\section{Steady nucleation of oxide precipitates when strain enters the barrier}

\subsection{Model and conventions}

A silicon crystal holds dissolved oxygen at concentration $C_O$ with diffusivity $D$. Oxide precipitates form on $N_s$ sites per volume. The model rests on four premises.

\begin{enumerate}
\item A precipitate is a sphere of radius $r$ with $n$ oxygen atoms, each occupying the oxide volume $v$, so that $nv=4\pi r^3/3$. It grows and shrinks by single oxygen atoms.
\item The dissolved oxygen is a dilute solution. Moving one atom from the solution into stress-free oxide with a flat interface lowers the free energy by $\Delta\mu=kT\ln(C_O/C_{eq})$, where $C_{eq}$ is the solubility against that oxide.
\item The interface costs a free energy $\sigma$ per area. The misfit between oxide and silicon costs an elastic energy $w$ per volume of oxide. Both are constants, independent of $r$.
\item Each oxygen atom that diffuses to the surface of the precipitate is captured there.
\end{enumerate}

The chemical driving force per volume of oxide, the net driving force and the strain fraction are
\begin{equation}
g_0=\frac{\Delta\mu}{v},\qquad g=g_0-w,\qquad s=\frac{w}{g_0},
\label{eq:defs}
\end{equation}
with $0\le s<1$, so that $g=g_0(1-s)$ is positive. The free energy of a precipitate, counted from the empty site, is then
\begin{equation}
G(r)=4\pi r^2\sigma-\frac{4\pi}{3}r^3\,(g_0-w).
\label{eq:G}
\end{equation}
A subscript $c$ marks values at the maximum of $G$. A superscript $\times$ marks results of the wrong attempt.

The numerical setting is nucleation at 750~$^\circ$C with $C_O=$ 8 × 10¹⁷~cm$^{-3}$. The remaining parameters are assumed values of a model crystal: $C_{eq}=$ 3 × 10¹⁵~cm$^{-3}$, $D=$ 5 × 10⁻¹⁴~cm$^2$/s, $v=$ 0.023~nm$^3$, $\sigma=$ 0.55~J/m$^2$, $w=$ 7 × 10⁸~J/m$^3$ and $N_s=$ 10¹⁷~cm$^{-3}$. They give $\Delta\mu=$ 0.493~eV, $g_0=$ 3.43 × 10⁹~J/m$^3$ and $s=$ 0.204. All rates below are rates of this model.

\subsection{A wrong attempt}

\textbf{This derivation contains an error, and its final rate is wrong.}

The critical radius follows from the balance between interface and net driving force. Setting the derivative of \eqref{eq:G} to zero gives
\begin{equation}
r_c=\frac{2\sigma}{g_0-w},\qquad n_c=\frac{4\pi r_c^3}{3v}.
\label{eq:wrongr}
\end{equation}
The barrier of a sphere with interface energy $\sigma$ and driving force $\Delta\mu/v$ is
\begin{equation}
G_c^{\times}=\frac{16\pi\sigma^3}{3\,g_0^2}.
\label{eq:wrongG}
\end{equation}
Oxygen reaches the critical precipitate at the rate $4\pi r_cDC_O$. With the Zeldovich factor of a sphere, the nucleation rate becomes
\begin{equation}
J^{\times}=\sqrt{\frac{G_c^{\times}}{3\pi kT\,n_c^2}}\;4\pi r_cDC_O\,N_s\,
\exp\!\left(-\frac{G_c^{\times}}{kT}\right).
\label{eq:wrongJ}
\end{equation}
In the numerical setting $r_c=$ 0.403~nm, $n_c=$ 11.9 and $G_c^{\times}=$ 16.8~$kT$. The attempt ends with the wrong rate $J^{\times}=$ 1.19 × 10⁷~cm$^{-3}$\,s$^{-1}$.

\subsection{The symptom}

Let the strain energy $w$ rise towards $g_0$. The net driving force then vanishes, and \eqref{eq:wrongr} sends the critical radius to infinity. The barrier \eqref{eq:wrongG} does not contain $w$ and keeps its finite value. The attempt thus builds an unboundedly large nucleus, with an unboundedly large interface, at a fixed finite cost.

The same conflict shows at any $w>0$ through a check that needs no limit. At a stationary point of a function $ar^2-br^3$ with $r>0$, the condition $2ar=3br^2$ makes the cubic term two thirds of the quadratic one. The value of the function there is one third of the quadratic term. Radius and barrier must therefore satisfy
\begin{equation}
G_c=\frac13\,4\pi r_c^2\sigma .
\label{eq:third}
\end{equation}
Inserting \eqref{eq:wrongr} and \eqref{eq:wrongG} gives instead
\begin{equation}
\frac{G_c^{\times}}{4\pi r_c^2\sigma/3}=\left(\frac{g_0-w}{g_0}\right)^2=(1-s)^2 .
\label{eq:symptom}
\end{equation}
In the numerical setting this ratio is 0.634 instead of 1.

\subsection{The faulty line}

The faulty line is \eqref{eq:wrongG}. It gives the maximum of the free energy without strain, which lies at the radius $2\sigma/g_0$. The radius \eqref{eq:wrongr} belongs to the free energy with strain. The two results describe different functions $G(r)$, and \eqref{eq:wrongJ} combines them as though they described one. The form of the Zeldovich factor and the attachment rate are sound, as the following derivation shows, but the factor received the wrong barrier.

\subsection{The mended derivation}

\paragraph{Barrier.} Radius and barrier are both taken from \eqref{eq:G}:
\begin{equation}
r_c=\frac{2\sigma}{g},\qquad
G_c=4\pi r_c^2\sigma-\frac{4\pi}{3}r_c^3 g=\frac{4\pi}{3}\sigma r_c^2
=\frac{16\pi\sigma^3}{3\,(g_0-w)^2}.
\label{eq:barrier}
\end{equation}
Relation \eqref{eq:third} now holds, and the barrier diverges together with the radius as $w\to g_0$.

\paragraph{Attachment.} Around a capturing sphere of radius $r$, the stationary solution of the diffusion equation that vanishes at the surface and tends to $C_O$ far away is $C(\rho)=C_O(1-r/\rho)$, where $\rho$ is the distance from the centre. The number of atoms arriving per time is
\begin{equation}
\beta_n=4\pi r^2D\left.\frac{dC}{d\rho}\right|_{\rho=r}=4\pi r D C_O ,\qquad r=\left(\frac{3nv}{4\pi}\right)^{1/3}.
\label{eq:beta}
\end{equation}

\paragraph{Steady flux.} Let $f_n$ be the number of precipitates of size $n$ per volume and $\alpha_{n+1}$ the rate at which a precipitate of size $n+1$ loses an atom. In the steady state the net flux from $n$ to $n+1$ is the same for each $n$:
\begin{equation}
J=\beta_nf_n-\alpha_{n+1}f_{n+1}.
\label{eq:flux}
\end{equation}
At zero flux the populations would be $F_n=N_s\exp(-G_n/kT)$, for few occupied sites, with $G_n$ the value of \eqref{eq:G} at size $n$. Detailed balance then requires $\alpha_{n+1}F_{n+1}=\beta_nF_n$. Dividing \eqref{eq:flux} by $\beta_nF_n$ gives
\begin{equation}
\frac{J}{\beta_nF_n}=\frac{f_n}{F_n}-\frac{f_{n+1}}{F_{n+1}} .
\end{equation}
The boundary conditions are $f_1=F_1$ and $f_{M+1}=0$ at a size $M$ well above $n_c$. Summing over $n$ from 1 to $M$ leaves the two end terms on the right, whose difference is 1:
\begin{equation}
\frac1J=\sum_{n=1}^{M}\frac{1}{\beta_nF_n}
=\frac{1}{N_s}\sum_{n=1}^{M}\frac{\exp(G_n/kT)}{\beta_n}.
\label{eq:sum}
\end{equation}

\paragraph{Evaluation of the sum.} Put $B=G_c/kT$ and $n=n_cx^3$, so that $x=r/r_c$. Equations \eqref{eq:G} and \eqref{eq:barrier} give $G_n/kT=B(3x^2-2x^3)$, and \eqref{eq:beta} gives $\beta_n=\beta_cx$ with $\beta_c=4\pi r_cDC_O$. For a summand that varies smoothly from one $n$ to the next, the sum may be replaced by an integral with $dn=3n_cx^2\,dx$:
\begin{equation}
\frac1J\simeq\frac{n_c}{\beta_cN_s}\int_0^{\infty}3x\,e^{B(3x^2-2x^3)}\,dx .
\end{equation}
With $x=1+y$ the exponent becomes $B(1-3y^2-2y^3)$. For $B\gg1$ the region of small $y$ dominates. The Gaussian factor $e^{-3By^2}$ has the integral $\sqrt{\pi/(3B)}$, so to leading order
\begin{equation}
\frac1J=\frac{n_c\,e^{B}}{\beta_cN_s}\,3\sqrt{\frac{\pi}{3B}}
=\frac{e^{B}}{\beta_cN_s}\,n_c\sqrt{\frac{3\pi}{B}} .
\end{equation}
The inverse of $n_c\sqrt{3\pi/B}$ is the Zeldovich factor, and the steady rate is
\begin{equation}
J=Z\,(4\pi r_cDC_O)\,N_s\exp\!\left(-\frac{G_c}{kT}\right),\qquad
Z=\sqrt{\frac{G_c}{3\pi kT\,n_c^2}} .
\label{eq:J}
\end{equation}
Here $r_c$, $n_c$ and $G_c$ all contain the strain energy through \eqref{eq:barrier}.

\paragraph{Next order.} The leading correction follows by averaging $(1+y)e^{-2By^3}$ over the Gaussian, for which $\langle y^2\rangle=1/(6B)$, $\langle y^4\rangle=1/(12B^2)$ and $\langle y^6\rangle=5/(72B^3)$. Expansion of the exponential gives
\begin{equation}
\left\langle(1+y)\,(1-2By^3+2B^2y^6)\right\rangle
=1-\frac{1}{6B}+\frac{5}{36B}=1-\frac{1}{36B}.
\label{eq:next}
\end{equation}
The integral is smaller than its leading value by this factor, so the rate is larger than \eqref{eq:J} by the factor $1+1/(36B)$ to first order in $1/B$. For the model crystal, direct summation of \eqref{eq:sum} up to $M=80$ gives a rate that is 1.00107 times the value of \eqref{eq:J}. The first-order prediction is 1.00105.

\subsection{Size of the error}

The attempt and the mended result share $r_c$, $n_c$ and the attachment rate. They differ in the barrier, which enters the exponential and, under a square root, the Zeldovich factor. With $G_c^{\times}=(1-s)^2G_c$ from \eqref{eq:symptom},
\begin{equation}
\frac{J^{\times}}{J}=(1-s)\,\exp\!\left[\frac{G_c}{kT}\,s(2-s)\right].
\label{eq:error}
\end{equation}
The direction of the error follows on setting $u=1/(1-s)$ and $B^{\times}=G_c^{\times}/kT$. The logarithm of \eqref{eq:error} is then $-\ln u+B^{\times}(u^2-1)$. At fixed $B^{\times}$ its derivative $-1/u+2B^{\times}u$ is positive for $u>1$ when $B^{\times}\ge1/2$. Under that condition the attempt overestimates the rate for each $s>0$, and the overestimate grows with the strain.

The values in the setting of 750~$^\circ$C and 8 × 10¹⁷~cm$^{-3}$ oxygen are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Critical radius (nm) & 0.403 & 0.403 \\
Oxygen atoms at critical size & 11.9 & 11.9 \\
Barrier (eV) & 1.48 & 2.33 \\
Barrier in units of $kT$ & 16.8 & 26.5 \\
Zeldovich factor & 0.112 & 0.141 \\
Attachment rate (s$^{-1}$) & 0.0202 & 0.0202 \\
Nucleation rate (cm$^{-3}$\,s$^{-1}$) & 1.19 × 10⁷ & 917 \\
\hline
\end{tabular}
\end{center}

The wrong rate is too large by a factor of 1.29 × 10⁴. The Zeldovich factor contributes 0.796 to this ratio and the exponential contributes 1.63 × 10⁴. If the steady rate holds for 4~h and the oxygen concentration and the number of free sites stay constant, the attempt predicts 1.71 × 10¹¹ precipitates per cm$^3$. The mended rate gives 1.32 × 10⁷ per cm$^3$.

The strain energy is an assumed parameter, so the error is also evaluated for three other assumed values, with all other parameters unchanged:

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ (J/m$^3$) & $s$ & $G_c/kT$ & $J^{\times}/J$ \\
\hline
2 × 10⁸ & 0.0583 & 18.9 & 8.00 \\
4 × 10⁸ & 0.117 & 21.5 & 98.8 \\
10⁹ & 0.291 & 33.4 & 1.18 × 10⁷ \\
\hline
\end{tabular}
\end{center}

\subsection{Consequence for a denuded zone}

Out-diffusion lowers $C_O$ towards the wafer surface. The response of the nucleation rate to this loss follows from \eqref{eq:J}. At fixed temperature $d\Delta\mu=kT\,d\ln C_O$, and differentiating the barrier gives
\begin{equation}
-\frac{dG_c}{d\Delta\mu}=\frac{32\pi\sigma^3}{3vg^3}=\frac{4\pi r_c^3}{3v}=n_c .
\label{eq:theorem}
\end{equation}
In the prefactor, $Z$ varies as $g^2$ and $r_c$ as $1/g$, so their product varies as $g$. Since $dg/d\ln C_O=kT/v$, the slope at fixed $N_s$, $D$ and $w$ is
\begin{equation}
\frac{d\ln J}{d\ln C_O}=n_c+1+\frac{kT}{vg}.
\label{eq:slope}
\end{equation}
It equals 13.1 in the numerical setting. The barrier of the wrong attempt yields
\begin{equation}
-\frac{dG_c^{\times}}{d\Delta\mu}=\frac{32\pi\sigma^3}{3vg_0^3}=(1-s)^3n_c ,
\end{equation}
which is 6.00 atoms, in conflict with the 11.9 atoms that the same attempt assigns to its critical precipitate.

At a depth where half of the oxygen has left, with $N_s$ unchanged, the mended rate is lower than in the bulk by a factor of 1.03 × 10⁵. The wrong attempt gives a factor of 398. The slip therefore does two things in this model: it overestimates the nucleation rate in the bulk, and it underestimates the contrast between the bulk and the oxygen-depleted layer.

The oxygen concentration $C_O$ is varied from half the bulk value to the full bulk value of 8 × 10¹⁷~cm$^{-3}$, and both nucleation rates are plotted at 750~$^\circ$C with $w=$ 7 × 10⁸~J/m$^3$ and all other parameters as in the numerical setting. The wrong rate lies above the mended one over the whole range. The mended rate falls more steeply as oxygen is lost, so the gap between the curves widens towards the depleted side.

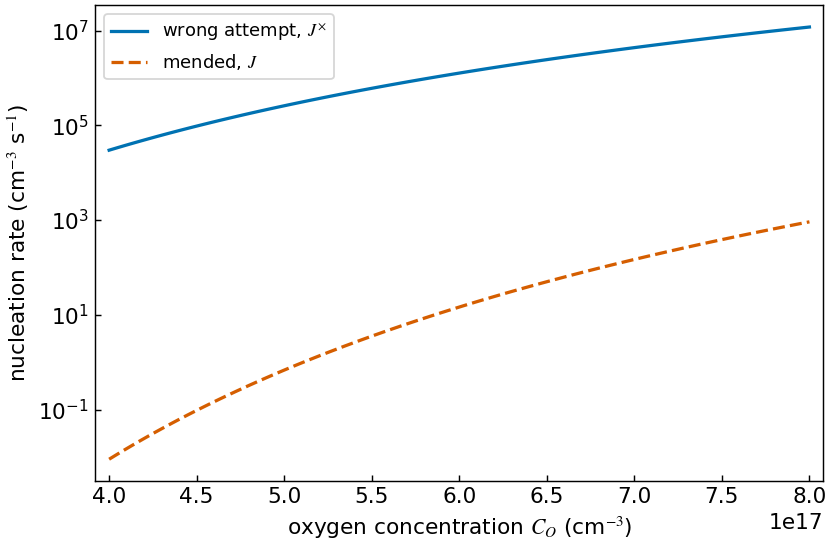

